\section*{Catchment area at an adhesion-layer edge}

\textbf{Lecturer.} Consider a model of a Ti adhesion layer whose edge lies bare under a Pt film. Per unit length of edge, the bare Pt has width $w$, measured along its contour, and the bare Ti has height $d$. The edge recedes at initial speed $v$, before any undercut. These readings were made for this exercise and rounded to two decimals:

\begin{center}
\begin{tabular}{lccccc}
$w$ (nm) & 50 & 150 & 250 & 350 & 450\\
$v$ (nm/s) & 0.72 & 1.37 & 2.11 & 2.83 & 3.48
\end{tabular}
\end{center}

The widths are taken as exact. The speeds have independent errors of zero mean and standard deviation $\sigma=$ 0.03 nm/s, rounding included. The volume of Ti removed per unit charge is assumed to be $\Omega=$ 0.035 mm$^3$/(A\,s). Find $d$ and the limiting current density $i_L$ of the oxidant.

\textbf{Student.} If the oxidant arrives equally fast everywhere, why should the width of the Pt matter to the Ti?

\textbf{Lecturer.} Because the metals are joined. Let the noble and active areas be $A_c$ and $A_a$, and count current densities as positive magnitudes. Our premises are that no external current flows, that the oxidant is reduced at $i_L$ on both metals, that this is the sole cathodic reaction, and that Ti dissolution is the sole anodic one. Charge balance then reads
\begin{equation}
i_a A_a = i_L A_c + i_L A_a
\quad\Rightarrow\quad
i_a = i_L\left(1+\frac{A_c}{A_a}\right).
\end{equation}

\textbf{Student.} I would drop the second term. Reduction on the Ti itself never crosses the junction.

\textbf{Lecturer.} It doesn't cross, but it still consumes electrons that dissolving Ti supplies. The current density crossing the junction, referred to the active area, is $i_a-i_L=i_LA_c/A_a$. The metal loss follows $i_a$. With $A_c/A_a=w/d$,
\begin{equation}
v=\Omega i_a=a+bw,\qquad a=\Omega i_L,\qquad b=\frac{\Omega i_L}{d}.
\end{equation}

\textbf{Student.} As the edge recedes, it bares the underside of the Pt. Your $w$ is not constant.

\textbf{Lecturer.} If the underside also receives $i_L$, an undercut $x$ replaces $w$ by $w+x$. That is why the table lists initial speeds, for which $x=0$.

\textbf{Student.} Then I'll take the widest strip, with its largest speed, and ignore the rest.

\textbf{Lecturer.} One speed fixes the product $i_L(1+w/d)$, and many pairs $(i_L,d)$ share it. We need at least two widths. With $n=5$ readings, means $\bar w,\bar v$ and $S=\sum_k(w_k-\bar w)^2$, least squares gives
\begin{equation}
b=\frac{1}{S}\sum_k (w_k-\bar w)\,v_k,\qquad a=\bar v-b\bar w .
\end{equation}
The data yield $a=$ 0.357 nm/s and $b=$ 6.98 nm/s per $\mu$m. Hence
\begin{equation}
d=\frac ab,\qquad i_L=\frac a\Omega ,
\end{equation}
which are 51.1 nm and 1.02 mA/cm$^2$.

The plot below shows the five readings and the fitted line, extended beyond them to negative $w$, where it serves only as a geometric construction. The line has height $a=$ 0.357 nm/s at $w=0$, which gives $i_L$ once $\Omega$ is fixed, and it reaches zero at $w=-d=$ -51.1 nm.

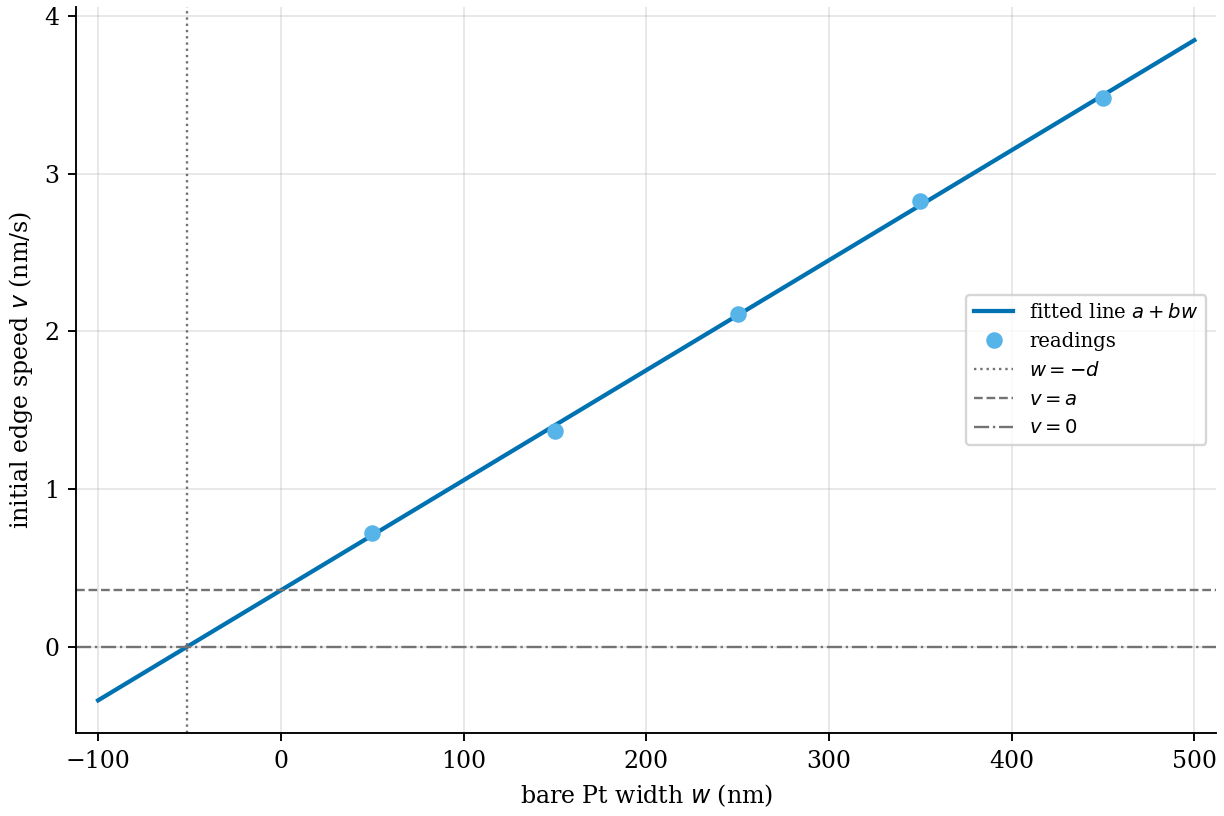

\textbf{Student.} For the error of $d$, I add the relative errors of $a$ and $b$ in quadrature. That gives 4.0 nm.

\textbf{Lecturer.} Too small, because those errors are correlated. Write the fitted line as $\bar v+b(w-\bar w)$. Since $\sum_k(w_k-\bar w)=0$, the errors of $\bar v$ and $b$ are uncorrelated, with variances $\sigma^2/n$ and $\sigma^2/S$. The line at $w$ therefore has standard error
\begin{equation}
s(w)=\sigma\sqrt{\frac1n+\frac{(w-\bar w)^2}{S}} .
\end{equation}
The intercept is the line at $w=0$, so $\sigma_a=s(0)$. From $a=\bar v-b\bar w$, the covariance of $a$ and $b$ is $-\bar w\sigma^2/S$, which is negative: a slope that comes out too high tends to go with an intercept that is too low, and both lower $a/b$.

\textbf{Student.} So I need a covariance term for $d$?

\textbf{Lecturer.} It is already in $s(w)$. To first order,
\begin{equation}
\delta d=\frac{\delta a-d\,\delta b}{b}.
\end{equation}
The numerator is the error of the line at $w=-d$, where the line crosses zero. Thus
\begin{equation}
\sigma_d=\frac{s(-d)}{b}=\frac{\sigma}{b}\sqrt{\frac1n+\frac{(\bar w+d)^2}{S}},
\qquad
\sigma_{i_L}=\frac{s(0)}{\Omega}.
\end{equation}
The results, with one standard error and $\Omega$ held fixed, are
\begin{center}
$d=$ 51.1 $\pm$ 4.5 nm,\qquad
$i_L=$ 1.02 $\pm$ 0.08 mA/cm$^2$.
\end{center}

\textbf{Student.} You assumed $\Omega$. Doesn't that spoil both numbers?

\textbf{Lecturer.} It affects one. If the true $\Omega$ is larger by a factor $1+\varepsilon$, the inferred $i_L$ must be divided by $1+\varepsilon$. In $d=a/b$ the factor cancels.

\textbf{Student.} And if the law itself is wrong?

\textbf{Lecturer.} Test the residuals. For a correct line, the sum of their squares divided by $\sigma^2$ has expectation $n-2=3$. Here it is 2.9, below that expectation, so this test gives no reason to reject the line.

\textbf{Student.} Any other law that is linear in $w$, with intercept and slope both free, would pass too.

\textbf{Lecturer.} Yes. The residuals test the linearity. Reading the intercept as $\Omega i_L$ and the ratio $a/b$ as a height rests on the charge balance and its premises.